# Parabolic quantum well in a tilted magnetic field

## Problem

An electron moves freely in the $xy$ plane and is bound along $z$ by a harmonic potential of frequency $\omega_0$. A uniform magnetic field makes the angle $\theta$ with the $z$ axis.

- **(a)** For $\theta<\pi/2$, reduce the Hamiltonian to that of two coupled oscillators.
- **(b)** Find the normal frequencies, the energy levels and their degeneracy.
- **(c)** Find the gap between the two modes when the cyclotron frequency equals $\omega_0$.
- **(d)** Solve the case $\theta=\pi/2$ and find the masses for motion in the plane.
- **(e)** Show that the levels of (b) go over into the subbands of (d).
- **(f)** Allow a different mass along $z$, and apply the result to a model of a silicon accumulation layer in a parallel field.

## Premises and conventions

1. The electron has charge $-e$, with $e>0$, and obeys the Schrödinger equation with a constant effective mass. In parts (a) to (e) this mass is isotropic and is written $m$. SI units are used.
2. The confining potential is $V(z)=\tfrac12 m\omega_0^2z^2$ for all $z$. The frequency $\omega_0>0$ does not depend on the field.
3. The field is static and uniform, $\mathbf B=B(\sin\theta,\,0,\,\cos\theta)$, with $B>0$ and $0\le\theta\le\pi/2$. Thus $\theta=0$ is the perpendicular field, and $\theta=\pi/2$ is the field parallel to the layer, along $x$.
4. The Hamiltonian contains no spin term, no scattering and no interaction between electrons other than what $V$ represents. All energies are orbital energies.
5. The layer is unbounded. States are counted per unit area in a rectangle $L_x\times L_y$, with periodic boundary conditions along each direction in which the wave function is a plane wave.

The cyclotron frequency of the total field and its two components are

$$\omega_c=\frac{eB}{m},\qquad \omega_x=\omega_c\sin\theta,\qquad \omega_z=\omega_c\cos\theta ,$$

so that $\omega_x^2+\omega_z^2=\omega_c^2$. All frequencies are angular frequencies.

## (a) Reduction to two coupled oscillators

**Step 1. Choice of gauge.** Take

$$\mathbf A=\bigl(0,\;Bx\cos\theta-Bz\sin\theta,\;0\bigr).$$

Its curl is $(-\partial_zA_y,\,0,\,\partial_xA_y)=B(\sin\theta,\,0,\,\cos\theta)$, as premise 3 requires. For the charge $-e$ the kinetic momentum is $\mathbf p+e\mathbf A$, and therefore

$$H=\frac{p_x^2+p_z^2}{2m}+\frac{(p_y+m\omega_zx-m\omega_xz)^2}{2m}+\frac12m\omega_0^2z^2 . \tag{1}$$

**Step 2. Separation of $y$.** The coordinate $y$ does not occur in (1), so $p_y$ commutes with $H$. The eigenfunctions can be chosen as $e^{ik_yy}\chi(x,z)$, and in the equation for $\chi$ the operator $p_y$ is replaced by the number $\hbar k_y$.

**Step 3. Shift of the origin.** For $\theta<\pi/2$ we have $\omega_z>0$ and may define

$$X=-\frac{\hbar k_y}{m\omega_z},\qquad \xi=x-X . \tag{2}$$

Then $\hbar k_y+m\omega_zx=m\omega_z\xi$. A shift by a constant leaves the conjugate momentum unchanged, $p_\xi=p_x$, and (1) becomes

$$H=\frac{p_\xi^2+p_z^2}{2m}+\frac m2\Bigl[(\omega_z\xi-\omega_xz)^2+\omega_0^2z^2\Bigr].$$

The bracket is the quadratic form of the symmetric matrix

$$K=\begin{pmatrix}\omega_z^2&-\omega_x\omega_z\\-\omega_x\omega_z&\omega_0^2+\omega_x^2\end{pmatrix} \tag{3}$$

in the variables $(\xi,z)$. This is the Hamiltonian of two oscillators of equal mass, coupled by the term $-m\omega_x\omega_z\,\xi z$. The wave number $k_y$ has dropped out: it fixes the centre $X$ of the state and has no effect on the energy.

## (b) Normal frequencies, levels and degeneracy

**Step 4. Eigenvalues of $K$.** The trace and the determinant are

$$\operatorname{tr}K=\omega_z^2+\omega_x^2+\omega_0^2=\omega_0^2+\omega_c^2,$$

$$\det K=\omega_z^2(\omega_0^2+\omega_x^2)-\omega_x^2\omega_z^2=\omega_0^2\omega_c^2\cos^2\theta .$$

An eigenvalue $\omega^2$ therefore satisfies

$$\omega^4-(\omega_0^2+\omega_c^2)\,\omega^2+\omega_0^2\omega_c^2\cos^2\theta=0 . \tag{4}$$

The two roots of this quadratic equation in $\omega^2$ are

$$\boxed{\;\omega_\pm^2=\frac{\omega_0^2+\omega_c^2}{2}\pm\frac12\sqrt{(\omega_0^2+\omega_c^2)^2-4\omega_0^2\omega_c^2\cos^2\theta}\;} \tag{5}$$

The quantity under the root can be written

$$D=(\omega_0^2-\omega_c^2)^2+4\omega_0^2\omega_c^2\sin^2\theta\ge0 ,$$

so both roots are real. Their sum and their product are positive for $\theta<\pi/2$, so both are positive, and $\omega_\pm$ denote their positive square roots.

**Step 5. Rotation to normal coordinates.** Put

$$q_-=\xi\cos\varphi+z\sin\varphi,\qquad q_+=-\xi\sin\varphi+z\cos\varphi ,$$

and rotate the momenta $(p_\xi,p_z)$ into $(p_-,p_+)$ by the same angle. An orthogonal transformation applied to both coordinates and momenta preserves the canonical commutators and the sum of the squared momenta. In the new variables the off-diagonal element of $K$ is

$$\tfrac12(K_{22}-K_{11})\sin2\varphi+K_{12}\cos2\varphi ,$$

where, by (3), $K_{22}-K_{11}=\omega_0^2-\omega_c^2\cos2\theta$ and $K_{12}=-\tfrac12\omega_c^2\sin2\theta$. These elements satisfy $(K_{22}-K_{11})^2+4K_{12}^2=D$. For $D>0$ there is thus an angle with

$$\sin2\varphi=\frac{\omega_c^2\sin2\theta}{\sqrt D},\qquad \cos2\varphi=\frac{\omega_0^2-\omega_c^2\cos2\theta}{\sqrt D},$$

and for this angle the off-diagonal element vanishes. The coefficient of $q_-^2$ is then

$$\tfrac12\operatorname{tr}K-\tfrac12(K_{22}-K_{11})\cos2\varphi+K_{12}\sin2\varphi=\tfrac12\operatorname{tr}K-\tfrac12\sqrt D=\omega_-^2 .$$

Since a rotation preserves the trace, the coefficient of $q_+^2$ is $\omega_+^2$. The remaining case $D=0$ means $\theta=0$ and $\omega_c=\omega_0$, where $K$ is already diagonal. In both cases

$$H=\left(\frac{p_+^2}{2m}+\frac12m\omega_+^2q_+^2\right)+\left(\frac{p_-^2}{2m}+\frac12m\omega_-^2q_-^2\right).$$

**Step 6. Levels.** The two brackets are commuting harmonic oscillators. The function $\chi$ is a product of their eigenfunctions, and the energies add:

$$E_{n_+n_-}=\hbar\omega_+\left(n_++\tfrac12\right)+\hbar\omega_-\left(n_-+\tfrac12\right),\qquad n_\pm=0,1,2,\dots \tag{6}$$

**Step 7. Degeneracy.** Periodicity along $y$ makes $k_y$ a multiple of $2\pi/L_y$. By (2), neighbouring centres $X$ are then separated by $2\pi\hbar/(m\omega_zL_y)$. The number of centres in the width $L_x$ is $L_xL_y\,m\omega_z/(2\pi\hbar)$, so each pair $(n_+,n_-)$ has

$$n_B=\frac{m\omega_z}{2\pi\hbar}=\frac{eB\cos\theta}{h} \tag{7}$$

states per unit area. The degeneracy is set by the normal component of the field, whereas the frequencies (5) depend on both components.

**Step 8. Check without a gauge.** The Hamiltonian is quadratic, so the Heisenberg equations for the position and the velocity $\mathbf v=(\mathbf p+e\mathbf A)/m$ are linear and have the form of Newton's law with the Lorentz force $-e\,\mathbf v\times\mathbf B$:

$$\dot v_x=-\omega_zv_y,\qquad \dot v_y=\omega_zv_x-\omega_xv_z,\qquad \dot v_z=\omega_xv_y-\omega_0^2z,\qquad \dot z=v_z .$$

Take $0<\theta<\pi/2$ and a time dependence $e^{-i\omega t}$. The first equation gives $v_x=-i\omega_zv_y/\omega$, and the last two give $v_z=i\omega\omega_xv_y/(\omega^2-\omega_0^2)$. Inserting both into the second equation yields

$$1=\frac{\omega_z^2}{\omega^2}+\frac{\omega_x^2}{\omega^2-\omega_0^2}.$$

Multiplication by $\omega^2(\omega^2-\omega_0^2)$ returns equation (4), now obtained from $\mathbf B$ without reference to the choice of $\mathbf A$.

## (c) The gap at resonance

**Step 9. Crossing and avoided crossing.** Equation (4) can be rearranged as

$$(\omega^2-\omega_0^2)(\omega^2-\omega_c^2)=\omega_0^2\omega_c^2\sin^2\theta .$$

At $\theta=0$ the right side vanishes and the frequencies are $\omega_0$ and $\omega_c$. The motion along $z$ and the cyclotron motion are then independent, and their frequencies cross when the field is swept through $\omega_c=\omega_0$.

For $\theta>0$ the right side is positive. The left side is an upward parabola in $\omega^2$ that is negative between its zeros, so one root lies below both zeros and the other above both:

$$\omega_-<\min(\omega_0,\omega_c),\qquad \omega_+>\max(\omega_0,\omega_c).$$

The two branches of a tilted field therefore do not cross.

**Step 10. Frequencies at $\omega_c=\omega_0$.** Here $D=4\omega_0^4\sin^2\theta$, and (5) gives

$$\omega_\pm^2=\omega_0^2(1\pm\sin\theta)=\omega_0^2\left(\cos\frac\theta2\pm\sin\frac\theta2\right)^2 .$$

In the range of premise 3 we have $\cos(\theta/2)\ge\sin(\theta/2)\ge0$, so the square roots are

$$\omega_\pm=\omega_0\left(\cos\frac\theta2\pm\sin\frac\theta2\right).$$

Define the gap as the difference of the two frequencies. By (6) it is the splitting $(E_{10}-E_{01})/\hbar$ of the two levels with one quantum. Subtraction gives

$$\boxed{\;\omega_+-\omega_-=2\omega_0\sin\frac\theta2\qquad(\omega_c=\omega_0)\;} \tag{8}$$

The gap opens linearly in the tilt, with slope $\omega_0$ at $\theta=0$.

**Step 11. The gap at any field.** The sum and the product of the roots of (4) give

$$\omega_+^2+\omega_-^2=\omega_0^2+\omega_c^2,\qquad \omega_+\omega_-=\omega_0\omega_c\cos\theta . \tag{9}$$

Subtracting twice the second relation from the first,

$$(\omega_+-\omega_-)^2=\omega_0^2+\omega_c^2-2\omega_0\omega_c\cos\theta=(\omega_c-\omega_0\cos\theta)^2+\omega_0^2\sin^2\theta .$$

At $\omega_c=\omega_0$ this equals $2\omega_0^2(1-\cos\theta)=4\omega_0^2\sin^2(\theta/2)$, in agreement with (8). The last form also shows that, when $B$ is swept at fixed $\theta<\pi/2$, the branches come closest at $\omega_c=\omega_0\cos\theta$. Their distance there is $\omega_0\sin\theta$, which is the resonant gap (8) multiplied by $\cos(\theta/2)$.

The normal frequencies $\omega_\pm$ of (5), in units of $\omega_0$, are plotted against $\omega_c/\omega_0$ for the tilts $\theta=\pi/12$ and $\theta=\pi/3$, together with the lines $\omega=\omega_0$ and $\omega=\omega_c$ that cross in the perpendicular field. At the small tilt the branches follow these lines except near $\omega_c=\omega_0$, where they avoid each other and are separated by the gap (8). At the larger tilt the gap is wider, and the closest approach, at $\omega_c=\omega_0\cos\theta$, lies well below the resonance.

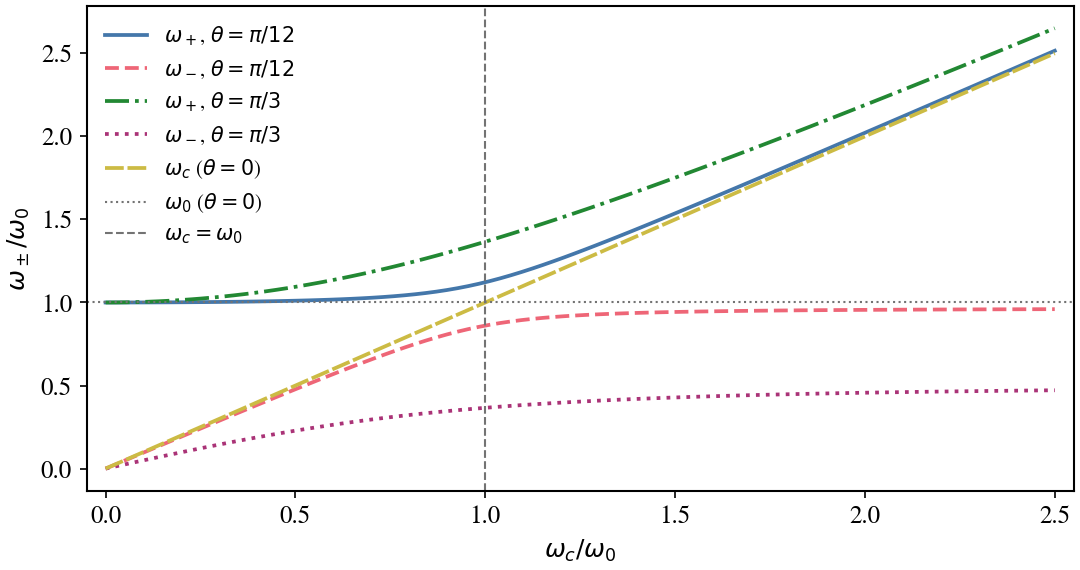

## (d) The parallel field

**Step 12. Separation.** At $\theta=\pi/2$ we have $\omega_z=0$ and $\omega_x=\omega_c$. The shift (2) is undefined, so we return to (1). Now neither $x$ nor $y$ occurs in $H$, and the eigenfunctions can be chosen as $e^{i(k_xx+k_yy)}f(z)$. The function $f$ is an eigenfunction of

$$H=\frac{\hbar^2k_x^2}{2m}+\frac{p_z^2}{2m}+U(z),\qquad U(z)=\frac{(\hbar k_y-m\omega_cz)^2}{2m}+\frac12m\omega_0^2z^2 .$$

**Step 13. Completing the square.** Define

$$\Omega=\sqrt{\omega_0^2+\omega_c^2},\qquad z_k=\frac{\hbar k_y\,\omega_c}{m\Omega^2}. \tag{10}$$

Expanding $U$ and collecting powers of $z$ gives

$$U=\frac12m\Omega^2z^2-\hbar k_y\omega_cz+\frac{\hbar^2k_y^2}{2m}=\frac12m\Omega^2(z-z_k)^2+\frac{\hbar^2k_y^2}{2m}\left(1-\frac{\omega_c^2}{\Omega^2}\right).$$

The first term is the potential of an oscillator of frequency $\Omega$ centred at $z_k$. The second is independent of $z$, and its last factor equals $\omega_0^2/\Omega^2$. The energies are therefore

$$E_n(k_x,k_y)=\hbar\Omega\left(n+\tfrac12\right)+\frac{\hbar^2k_x^2}{2m}+\frac{\hbar^2k_y^2}{2m_y},\qquad n=0,1,2,\dots, \tag{11}$$

with

$$\boxed{\;m_y=m\,\frac{\Omega^2}{\omega_0^2}=m\left(1+\frac{\omega_c^2}{\omega_0^2}\right)\;} \tag{12}$$

Each $n$ labels a two-dimensional subband. The mass along the field remains $m$, while the transverse mass $m_y$, for motion in the plane at right angles to the field, is increased. The subband spacing grows from $\hbar\omega_0$ to $\hbar\Omega$, and the bottom of the lowest subband rises by $\hbar(\Omega-\omega_0)/2$. No step of this part divides by $\omega_c$, so (10) to (12) hold at $B=0$ as well.

**Step 14. Origin of the larger mass.** An oscillator eigenstate centred at $z_k$ has $\langle z\rangle=z_k$. Its mean velocity along $y$ is

$$\bar v_y=\frac{\hbar k_y-m\omega_cz_k}{m}=\frac{\hbar k_y}{m}\,\frac{\omega_0^2}{\Omega^2}=\frac{\hbar k_y}{m_y},$$

which equals the group velocity $\hbar^{-1}\partial E_n/\partial k_y$ from (11). Comparison with (10) gives $m\omega_0^2z_k=m\omega_c\bar v_y=eB\bar v_y$. The state is thus displaced until the restoring force of the well balances the Lorentz force. The displacement costs potential energy, and the sum

$$\frac12m\bar v_y^2+\frac12m\omega_0^2z_k^2=\frac12m\left(1+\frac{\omega_c^2}{\omega_0^2}\right)\bar v_y^2=\frac12m_y\bar v_y^2$$

shows that this cost accounts for the whole increase of the mass.

**Step 15. Density of states.** The states of one subband with energy less than $\epsilon$ above its bottom fill an ellipse in the $k$ plane, with semi-axes $\sqrt{2m\epsilon}/\hbar$ and $\sqrt{2m_y\epsilon}/\hbar$. Its area is $2\pi\epsilon\sqrt{mm_y}/\hbar^2$. By premise 5 there are $1/(2\pi)^2$ states per unit area of the layer and per unit area of the $k$ plane. Differentiating their number with respect to $\epsilon$ gives the density of states of one subband,

$$\rho=\frac{\sqrt{mm_y}}{2\pi\hbar^2}=\frac{m}{2\pi\hbar^2}\,\frac{\Omega}{\omega_0}. \tag{13}$$

## (e) The limit of a parallel field

**Step 16. Frequencies.** Let $\theta\to\pi/2$ at fixed $B$. In (5) the term with $\cos^2\theta$ tends to zero, so $\omega_+\to\Omega$ and $\omega_-\to0$. The product relation in (9) gives the rate at which the lower frequency vanishes:

$$\frac{\omega_-}{\omega_z}=\frac{\omega_0}{\omega_+}\;\longrightarrow\;\frac{\omega_0}{\Omega}=\sqrt{\frac{m}{m_y}} .$$

To leading order in $\cos\theta$, therefore, $\omega_-=eB\cos\theta/\sqrt{mm_y}$. This is a cyclotron frequency in the normal component of the field, with the geometric mean of the two masses of (11).

**Step 17. Counting of states.** At fixed $n_+$ the levels (6) form a ladder of spacing $\hbar\omega_-$. Its lowest rung tends to $\hbar\Omega(n_++\tfrac12)$, the bottom of the subband $n=n_+$. Each rung holds $n_B$ states per unit area, so by (7) and (9) the number of states per unit area and energy, averaged over one spacing, is

$$\frac{n_B}{\hbar\omega_-}=\frac{m}{2\pi\hbar^2}\,\frac{\omega_+}{\omega_0}\;\longrightarrow\;\frac{m}{2\pi\hbar^2}\,\frac{\Omega}{\omega_0}=\rho .$$

The spacing and the degeneracy vanish together, and each ladder becomes a subband with the edge given by (11) and the density of states (13).

## (f) Unequal masses and the accumulation layer

**Step 18. Rescaling of $z$.** Keep the mass $m$ in the plane, but let the mass along $z$ be $m_z$. The terms $p_z^2/2m$ and $\tfrac12m\omega_0^2z^2$ in (1) are replaced by $p_z^2/2m_z$ and $\tfrac12m_z\omega_0^2z^2$, so that $\hbar\omega_0$ is still the subband spacing at zero field. The substitution

$$z=\sqrt{m/m_z}\;z',\qquad p_z=\sqrt{m_z/m}\;p_z'$$

preserves the commutator of coordinate and momentum. It restores the form (1) in the primed variables, with $\omega_z$ unchanged and with $\omega_x$ replaced by $eB\sin\theta/\sqrt{mm_z}$.

For the parallel field, part (d) therefore applies with $\omega_c$ replaced by $\omega_\parallel$:

$$\omega_\parallel=\frac{eB}{\sqrt{mm_z}},\qquad \Omega=\sqrt{\omega_0^2+\omega_\parallel^2},\qquad m_y=m\left(1+\frac{\omega_\parallel^2}{\omega_0^2}\right). \tag{14}$$

Transforming the centre (10) back from $z'$ to $z$ gives

$$z_k=\frac{\hbar k_y\,eB}{mm_z\Omega^2}. \tag{15}$$

**Step 19. The model layer.** An accumulation layer in silicon holds $n_s$ = 1.0 × 10¹² electrons per cm², and a field $B$ = 20 T is applied parallel to it. We represent the layer by a parabolic well, filled at zero temperature, with these assumed parameters:

- a mass in the plane of $m$ = 0.2 $m_e$, where $m_e$ is the free-electron mass;
- a mass normal to the plane of $m_z$ = 0.9 $m_e$;
- a number $g$ = 4 of internal states (spin and valley) per orbital state, taken as degenerate in the field.

For the static dielectric constant we use the compiled value for silicon, $\varepsilon_r$ = 11.7 (Ioffe Institute, 300 K), and adopt it unchanged in the model.

The curvature of the well is tied to the electron density as follows. Assume that the electrons are the sole charge in the semiconductor and that the electric field vanishes behind the layer. By Gauss's law the field at a given depth has the magnitude $eN/(\varepsilon_r\varepsilon_0)$, where $N$ is the number of electrons per unit area lying deeper. Its average over the electrons is

$$\bar F=\frac1{n_s}\int_0^{n_s}\frac{eN}{\varepsilon_r\varepsilon_0}\,dN=\frac{en_s}{2\varepsilon_r\varepsilon_0}.$$

As the defining assumption of the model, let the restoring force at one oscillator length $\ell=\sqrt{\hbar/(m_z\omega_0)}$ equal the mean electric force, $m_z\omega_0^2\ell=e\bar F$. Squaring gives $\hbar m_z\omega_0^3=e^2\bar F^2$, that is,

$$\omega_0=\left(\frac{e^2\bar F^2}{\hbar m_z}\right)^{1/3}.$$

The numbers below rest on these assumptions and are properties of the model layer.

**Step 20. Frequencies and mass.** The mean field is $\bar F$ = 77.3 kV/cm. It gives $\hbar\omega_0$ = 17.2 meV and $\ell$ = 2.22 nm. From (14), $\hbar\omega_\parallel$ = 5.46 meV, so that $\omega_\parallel^2/\omega_0^2$ = 0.101 and $\hbar\Omega$ = 18.0 meV.

**Step 21. Filling.** Suppose that all electrons are in the subband $n=0$. By (13), the Fermi energy measured from its bottom and the semi-axes of the Fermi ellipse are

$$\epsilon_F=\frac{n_s}{g\rho},\qquad k_{Fx}=\frac{\sqrt{2m\epsilon_F}}{\hbar},\qquad k_{Fy}=\frac{\sqrt{2m_y\epsilon_F}}{\hbar}.$$

Together with (11), (14) and (15) these formulas give the following values.

| Quantity | Zero field | Parallel field of 20 T |
|---|---|---|
| Subband spacing $\hbar\Omega$ (meV) | 17.2 | 18.0 |
| Bottom of the lowest subband $\hbar\Omega/2$ (meV) | 8.59 | 9.01 |
| Transverse mass $m_y/m_e$ | 0.200 | 0.220 |
| Density of states $g\rho$ (meV⁻¹ cm⁻²) | 1.67 × 10¹¹ | 1.75 × 10¹¹ |
| Fermi energy $\epsilon_F$ (meV) | 5.98 | 5.70 |
| $k_{Fx}$ (nm⁻¹) | 0.177 | 0.173 |
| $k_{Fy}$ (nm⁻¹) | 0.177 | 0.182 |
| Centre $z_k$ at $k_y=k_{Fy}$ (nm) | 0 | 0.548 |

In both columns $\epsilon_F$ is smaller than the subband spacing, which confirms that the subband $n=1$ is empty. The Fermi contour keeps its area, since $n_s$ is fixed, and changes from a circle to an ellipse with axis ratio $k_{Fy}/k_{Fx}=\Omega/\omega_0$ = 1.049. By (15), the states at the two ends of its long axis are displaced to opposite sides of the well, each by 0.548 nm.

In the model layer the parallel field raises the bottom of the lowest subband by 0.42 meV and increases the transverse mass by 10.1 per cent, to $m_y/m$ = 1.101.